ANGULAR SPUTTERING YIELD FROM A GAUSSIAN ELLIPSOID OF DEPOSITED ENERGY

The aim is the yield Y(θ), in sputtered atoms per incident ion, as a function of the angle θ between the ion's direction and the inward surface normal. The range is 0 ≤ θ < π/2. Stop at each line marked PREDICT and write down your answer before reading on.

1. Premises and conventions

(a) The target is homogeneous and fills the half-space z > 0. Its surface is the plane z = 0, and the ion enters at the origin.

(b) On average over many ions, one ion deposits energy with a density F that is a Gaussian ellipsoid. The centre lies at a distance a > 0 from the entry point, measured along the ion's initial direction. The standard deviation is s along that direction and t along each of the two directions perpendicular to it.

(c) The ellipsoid turns rigidly with the beam: a, s and t do not depend on θ. The Gaussian is used in all space, without a correction for the part that extends to z < 0.

(d) The yield is proportional to the deposited energy density integrated over the surface plane:

Y(θ) = Λ G(θ), with G(θ) = ∫∫ F(x, y, 0) dx dy.

G is an energy per unit depth. The factor Λ, a length per energy, is independent of θ.

Let ζ be the coordinate along the beam, and ξ and η the two transverse coordinates. With ε the total energy under the Gaussian,

F = ε / [(2π)^(3/2) s t²] · exp[−(ζ − a)²/(2s²) − (ξ² + η²)/(2t²)].

The prefactor makes the integral of F over all space equal to ε.

2. From beam coordinates to the surface

Let x run along the surface in the plane of incidence, in the direction of the beam's lateral motion, and let y be perpendicular to that plane. The beam direction has the components (sin θ, 0, cos θ), so

ζ = x sin θ + z cos θ,
ξ = x cos θ − z sin θ,
η = y.

PREDICT: What do ζ and ξ become on the surface?

Setting z = 0 gives ζ = x sin θ and ξ = x cos θ. Therefore

F(x, y, 0) = ε / [(2π)^(3/2) s t²] · exp[−(x sin θ − a)²/(2s²) − x² cos²θ/(2t²) − y²/(2t²)].

The exponential separates into a factor in y and a factor in x. The y integral is

∫ exp[−y²/(2t²)] dy = √(2π) t,

with limits −∞ and ∞, as in the x integral below.

3. The integral along the surface

Expand the square and collect powers of x. The remaining exponent is −½(Px² − 2Qx + R), where

P = sin²θ/s² + cos²θ/t²,
Q = a sin θ/s²,
R = a²/s².

PREDICT: Which combination of s, t and θ appears when P is put over a common denominator?

It is

P = w²/(s²t²), with w² = s² cos²θ + t² sin²θ.

Now complete the square:

Px² − 2Qx + R = P(x − Q/P)² + R − Q²/P.

Since P > 0, the integral converges, and a shift of x by Q/P gives

∫ exp[−½(Px² − 2Qx + R)] dx = √(2π/P) exp[−½(R − Q²/P)].

The two pieces are

√(2π/P) = √(2π) s t/w

and

R − Q²/P = a²/s² − (a² sin²θ/s⁴)(s²t²/w²)
= (a²/s²)(w² − t² sin²θ)/w²
= a² cos²θ/w².

The last step uses w² − t² sin²θ = s² cos²θ.

Multiply the prefactor of F by the two integrals. The factors s and t² cancel, as do two of the three factors √(2π):

G(θ) = ε / [√(2π) w] · exp[−a² cos²θ/(2w²)].

4. A second route to the same integral

PREDICT: Can you obtain G without completing a square?

Treat F/ε as a probability density. Then ζ and ξ are independent normal variables with means a and 0 and variances s² and t². Inverting the rotation gives the depth

z = ζ cos θ − ξ sin θ.

A linear combination of independent normal variables is normal. Its mean is a cos θ, and its variance is s² cos²θ + t² sin²θ = w². Integrating over x and y at fixed z gives the probability density of z, so G(θ) is ε times that density at z = 0. This is the expression found in section 3.

The route gives each quantity a meaning: a cos θ is the mean depth of the deposited energy below the surface, and w is its standard deviation in depth.

5. The yield ratio

PREDICT: Which quantities disappear when Y(θ) is divided by Y(0)?

At θ = 0, w = s, so

Y(0) = Λε / [√(2π) s] · exp[−a²/(2s²)].

Division removes Λ, ε and √(2π):

Y(θ)/Y(0) = (s/w) exp[a²/(2s²) − a² cos²θ/(2w²)].

This is the angular law. It contains no further factor cos θ, because Y counts atoms per ion and not atoms per unit of surface area and time.

Two limits check the algebra. If s = t, then w = s at every angle, and the ratio becomes exp[a² sin²θ/(2s²)]: a sphere has a fixed width in depth, so tilting changes the mean depth alone. If a → 0, the exponential becomes 1 and the ratio becomes s/w: the centre then stays on the surface, and the width in depth alone matters.

6. A form suited to expansion

Introduce

u = sin²θ, A = a²/s², τ = t²/s², D = w²/s² = 1 + (τ − 1)u.

Since 0 ≤ u < 1, D is positive. The exponent becomes

(A/2)[1 − (1 − u)/D] = (A/2)(D − 1 + u)/D = Aτu/(2D).

Hence

ln[Y(θ)/Y(0)] = −½ ln D + Aτu/(2D).

PREDICT: To first order in u, what does each term contribute?

For small u, ln D = (τ − 1)u + O(u²) and u/D = u + O(u²). The first term contributes (1 − τ)u/2 and the second Aτu/2. Together,

ln[Y(θ)/Y(0)] = ½[1 − τ + Aτ]u + O(u²).

7. The exponent near normal incidence

Compare this with a trial law (cos θ)^(−f). Since cos²θ = 1 − u,

ln (cos θ)^(−f) = −(f/2) ln(1 − u) = fu/2 + O(u²).

PREDICT: Equate the coefficients of u. What is f?

f = 1 − τ + Aτ = 1 + (t²/s²)(a²/s² − 1).

Thus Y(θ)/Y(0) and (cos θ)^(−f) agree through order θ². The part Aτ = a²t²/s⁴ comes from the exponential, and the part 1 − τ comes from the prefactor s/w. For a sphere, τ = 1 and f = a²/s².

The next order shows how the two laws separate. The needed expansions are

ln D = (τ − 1)u − ½(τ − 1)²u² + O(u³),
u/D = u − (τ − 1)u² + O(u³),
ln(1 − u) = −u − ½u² + O(u³).

The coefficient of u² in ln[Y(θ)/Y(0)] minus ln (cos θ)^(−f) is therefore

(τ − 1)²/4 − Aτ(τ − 1)/2 − f/4.

Insert Aτ = f + τ − 1:

ln[Y(θ)/Y(0)] − ln (cos θ)^(−f) = −¼[(τ − 1)² + f(2τ − 1)]u² + O(u³).

When the bracket is positive, the power law lies above the full law at sufficiently small nonzero θ.

8. Does the yield pass through a maximum?

PREDICT: Differentiate the logarithm with respect to u. What decides the sign of the slope?

From dD/du = τ − 1 and d(u/D)/du = 1/D²,

d ln Y/du = [Aτ − (τ − 1)D]/(2D²).

The denominator is positive, so the numerator decides. At u = 0 the slope is f/2, in agreement with section 7.

If τ ≤ 1, then Aτ > 0 and −(τ − 1)D ≥ 0. The yield rises throughout 0 < θ < π/2. As θ → π/2, w → t and cos θ → 0, so

Y(θ)/Y(0) → (s/t) exp[a²/(2s²)].

If τ > 1, the numerator falls as u grows and vanishes at D = Aτ/(τ − 1). Solving for u gives

sin²θₘ = f/(τ − 1)².

This is a maximum inside the angular range if 0 < f < (τ − 1)². For f ≤ 0 the yield falls from normal incidence onward, and for f ≥ (τ − 1)² it rises throughout the range. A turning point at oblique incidence thus requires an ellipsoid wider across the beam than along it.

9. Numerical illustration: a model of Cu under Ar⁺ bombardment

Take Ar⁺ ions of 5 keV on a model Cu target. The ellipsoid has the assumed parameters a = 3 nm, s = 2 nm and t = 1.5 nm. The whole ion energy is assigned to the Gaussian, so ε = 5 keV. The results below belong to this model.

The shape ratios are A = 2.25 and τ = 0.562. At normal incidence the energy per unit depth at the surface is

G(0) = 324 eV/nm.

The near-normal exponent is

f = 1 + τ(A − 1) = 1.70.

PREDICT: Will this model have a yield maximum at an oblique angle?

No: τ < 1, so section 8 gives a yield that rises over the whole range. Its limiting ratio for θ → π/2 is 4.11.

Now tilt the beam to θ = 30°. The mean depth falls from 3 nm to 2.60 nm, and the width in depth is w = 1.89 nm. The full law and the power law give

Y(θ)/Y(0) = 1.27,
(cos θ)^(−f) = 1.28.

At θ = 60° the mean depth is 1.50 nm and w = 1.64 nm. The corresponding values are

Y(θ)/Y(0) = 2.47,
(cos θ)^(−f) = 3.26.

The power law exceeds the full law by 0.95 percent at the smaller angle and by 32 percent at the larger one. The model yield at θ = 60° is therefore 2.47 times its value at normal incidence.

The yield ratio Y(θ)/Y(0) is plotted against θ for the full law and the power law (cos θ)^(−f), with a = 3 nm, s = 2 nm and t = 1.5 nm held fixed. The two curves nearly coincide at small angles and separate as the beam tilts further. The power law climbs past the marked limiting ratio of 4.11, while the full law stays below it.

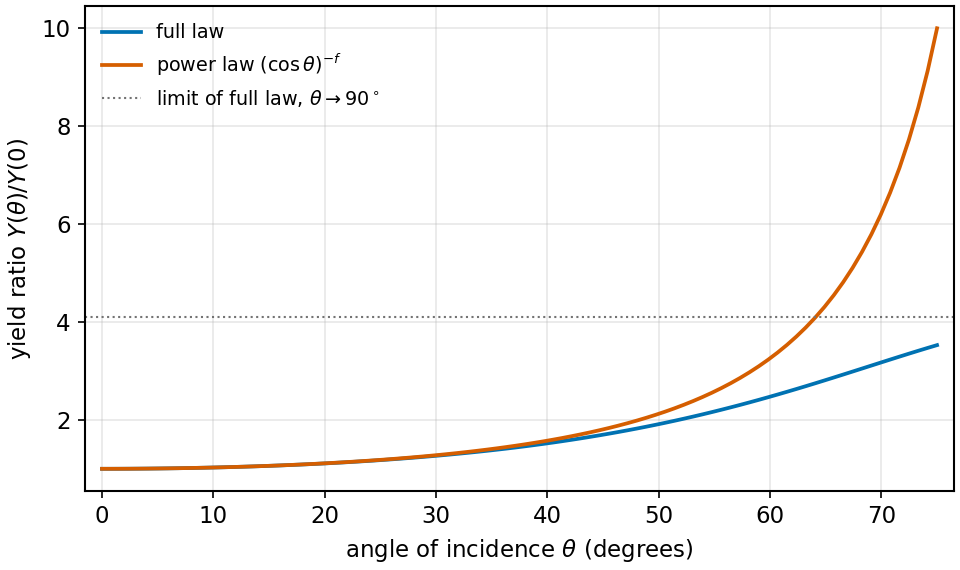

